# Corona onset in a tube filled with charged powder

## Premises and conventions

- A wire of radius $r$ lies on the axis of a grounded tube of inner radius $R>r$. Both are conductors, treated as infinitely long. The distance from the axis is $s$, and $L=\ln(R/r)$.
- The wire is at potential $V>0$. The radial field is $E=-d\varphi/ds$, positive outward, and $E_w=E(r)$ is its value at the wire.
- The powder is a continuum of uniform charge density $q>0$ filling $r<s<R$. It is charged upstream, and $q$ does not change when $V$ is varied.
- The permittivity of the gap is taken as $\varepsilon_0$.
- Corona starts when $E_w$ reaches a fixed value $E_0$, independent of $q$. Up to onset the gap holds no ions.
- For a negative wire with negative powder, all charges, fields and potentials change sign, so the formulas hold for the magnitudes.

In the clean tube ($q=0$), Gauss's law gives $E=rE_w/s$. Integration across the gap with $E_w=E_0$ gives the clean onset voltage

$$V_0=rE_0L. \tag{1}$$

Wanted: the onset voltage $V_{\rm on}$ with the powder present.

## The wrong attempt

**This attempt is wrong, and so is its answer in W5.**

**W1.** Bring the clean tube to onset and leave the supply there: $\varphi(r)=V_0$.

**W2.** Admit the powder. Gauss's law on a coaxial cylinder of radius $s$ gives

$$E(s)=\frac{rE_w}{s}+\frac{q}{2\varepsilon_0}\,\frac{s^2-r^2}{s}. \tag{2}$$

**W3.** "The powder term vanishes at $s=r$, because a surface hugging the wire encloses no powder. So the wire, still at $V_0$, still has $E_w=E_0$."

**W4.** Put $E_w=E_0$ in (2) and integrate outward from $\varphi(r)=V_0$:

$$\varphi_{\rm wrong}(s)=V_0-rE_0\ln\frac{s}{r}-\frac{q}{2\varepsilon_0}\left[\frac{s^2-r^2}{2}-r^2\ln\frac{s}{r}\right]. \tag{3}$$

**W5.** "The wire is at the onset field while the supply is at $V_0$. The powder strengthens the outer field and leaves the onset where it was":

$$V_{\rm on}=V_0\qquad\textbf{(wrong)}.$$

## The symptom

Expression (3) satisfies Poisson's equation and has the intended value and slope at the wire. The condition still unchecked is the one at the wall. Set $s=R$ and use (1):

$$\varphi_{\rm wrong}(R)=-\Delta V,\qquad \Delta V\equiv\frac{q}{2\varepsilon_0}\left[\frac{R^2-r^2}{2}-r^2\ln\frac{R}{r}\right]. \tag{4}$$

The tube is grounded, so this should be zero. Integration by parts shows that

$$\Delta V=\frac{q}{\varepsilon_0}\int_r^R s\ln\frac{R}{s}\,ds. \tag{5}$$

The integrand is positive inside the gap. Hence $\Delta V>0$ for every $q>0$ and $R>r$, and no choice of radii removes the mismatch.

**The attempt puts a grounded wall below ground.** Equivalently, its field integrates across the gap to $V_0+\Delta V$, while the supply delivers $V_0$.

## The faulty line

The fault is **W3**: it holds the voltage fixed and also holds the wire field at onset.

**Count the conditions.** Poisson's equation and its general solution are

$$\frac1s\frac{d}{ds}\left(s\frac{d\varphi}{ds}\right)=-\frac{q}{\varepsilon_0},\qquad \varphi=A+B\ln\frac{s}{r}-\frac{qs^2}{4\varepsilon_0}.$$

There are two constants, and $\varphi(R)=0$ uses one. The other can fix the wire voltage or the wire field, and whichever is not fixed follows from the solution. W3 spends both constants at the wire and thereby loses the ground condition.

**Find the missing charge.** Gauss's law at the wire says $E_w=\lambda/(2\pi\varepsilon_0r)$, where $\lambda$ is the wire's charge per unit length. It does not say that $\lambda$ stays constant. A wire held at fixed voltage exchanges charge with its supply.

By Green's reciprocity theorem, with both conductors held at fixed potentials, a charge $dQ$ placed at $s$ induces $-w(s)\,dQ$ on the wire. Here $w(s)=\ln(R/s)/L$ is the potential in the clean tube per unit wire potential. Sum over the powder and use (5):

$$\delta\lambda=-\int_r^R w(s)\,q\,2\pi s\,ds=-\frac{2\pi\varepsilon_0\,\Delta V}{L}. \tag{6}$$

At fixed voltage the powder drives charge off the wire, and $E_w$ falls. W3 sets this change to zero.

## The mended derivation

Equation (2) stands. Leave $E_w$ free, impose $\varphi(R)=0$, and integrate:

$$V=\int_r^R E\,ds=rE_wL+\frac{q}{2\varepsilon_0}\int_r^R\left(s-\frac{r^2}{s}\right)ds=rE_wL+\Delta V. \tag{7}$$

At given $q$ this is one relation between $V$ and $E_w$. It can be read in two ways.

**Fix the wire field, solve for the voltage.** Onset means $E_w=E_0$, so

$$\boxed{V_{\rm on}-V_0=\Delta V=\frac{q}{2\varepsilon_0}\left[\frac{R^2-r^2}{2}-r^2\ln\frac{R}{r}\right]} \tag{8}$$

The shift is positive, linear in $q$ and independent of $E_0$. The field used in W4 is the correct onset field, but it belongs to the voltage $V_0+\Delta V$.

With $x=r/R$, (8) becomes

$$\Delta V=\frac{qR^2}{4\varepsilon_0}\left[1-x^2\left(1+2\ln\frac1x\right)\right]\;\longrightarrow\;\frac{qR^2}{4\varepsilon_0}\quad(x\to0). \tag{9}$$

For a thin wire the shift thus loses its dependence on $r$ and grows as the square of the tube radius.

**Fix the voltage, solve for the wire field.** From (7),

$$E_w=\frac{V-\Delta V}{rL},\qquad\text{and at }V=V_0:\quad \frac{E_w}{E_0}=1-\frac{\Delta V}{V_0}. \tag{10}$$

The drop $\Delta V/(rL)$ equals $-\delta\lambda/(2\pi\varepsilon_0r)$ from (6), so reciprocity and direct integration agree. By (2), the attempt overstates the field at $V_0$ by $\Delta V/(Ls)$ at each radius. This excess integrates across the gap to $\Delta V$, the mismatch found at the wall.

**Largest charge density that allows onset.** A supply at $V_s>V_0$ reaches onset if $\Delta V\le V_s-V_0$. Since $\Delta V$ is linear in $q$, the condition is $q\le q_c$, with

$$q_c=\frac{2\varepsilon_0\,(V_s-V_0)}{(R^2-r^2)/2-r^2L}. \tag{11}$$

## Size of the error: fine silica exhaust

Take a tube of radius $R$ = 10 cm carrying fine silica powder. The following are assumed parameters of a model precipitator, and the results are the model's:

- wire radius $r$ = 1 mm;
- onset field $E_0$ = 60 kV/cm;
- particle number density $n$ = 10⁷ cm⁻³;
- $Z$ = 20 elementary charges $e$ on each particle;
- supply voltage $V_s$ = 32 kV.

Then $q=Zen$ = 3.20 × 10⁻⁵ C/m³ and $L$ = 4.61. Equation (1) gives $V_0$ = 27.6 kV, and (8) gives $\Delta V$ = 9.04 kV. The thin-wire limit (9) gives 9.05 kV; the bracket in (9) lowers that by 0.10 %.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Onset shift (kV) | 0 | 9.04 |
| Onset voltage (kV) | 27.6 | 36.7 |
| Wall potential at $V=V_0$ (kV) | −9.04 | 0 |
| Wire field at $V=V_0$ (kV/cm) | 60.0 | 40.4 |
| Wall field at $V=V_0$ (kV/cm) | 2.41 | 2.21 |

The attempt misses the whole shift. Its onset voltage is too low by 24.6 % of the correct value. At $V_0$, where it claims onset, the wire field is 67.3 % of $E_0$.

The error also reverses the verdict at the supply voltage. The reasoning of W3 assigns the wire its clean-tube field, $V_s/(rL)$ = 69.5 kV/cm, which is above $E_0$ and predicts corona. Equation (10) gives 49.9 kV/cm, which is below $E_0$: the corona does not start.

The plot below shows the wire field (10) against the voltage for $r$ = 1 mm and $R$ = 10 cm: in the clean tube, whose field W3 keeps, at the limiting density $q_c$ of (11), and in the exhaust with $q$ = 3.20 × 10⁻⁵ C/m³. The powder moves the line to higher voltage without changing its slope, so in the exhaust the crossing with $E_0$ shifts by $\Delta V$ = 9.04 kV, from $V_0$ below the supply voltage to $V_{\rm on}$ above it. The line for $q_c$ reaches $E_0$ exactly at $V_s$.

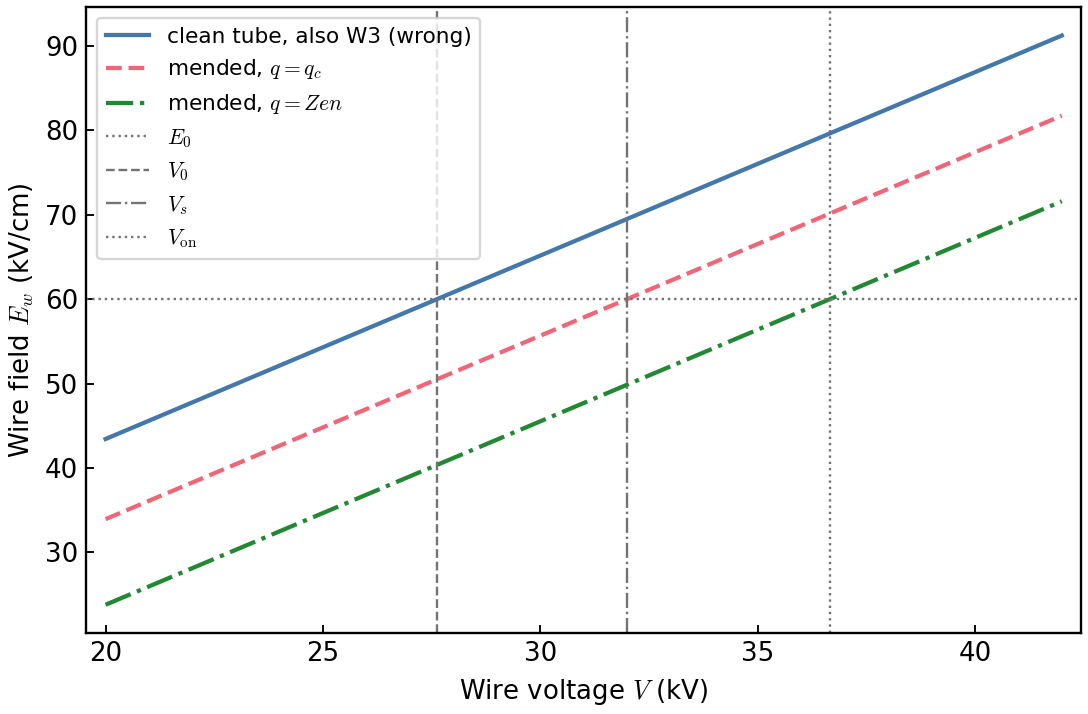

By (11), this supply reaches onset up to $q_c$ = 1.55 × 10⁻⁵ C/m³, or 4.83 × 10⁶ cm⁻³ at the same charge per particle. To reach onset, either raise the supply by 4.67 kV or dilute the exhaust by a factor of at least 2.07.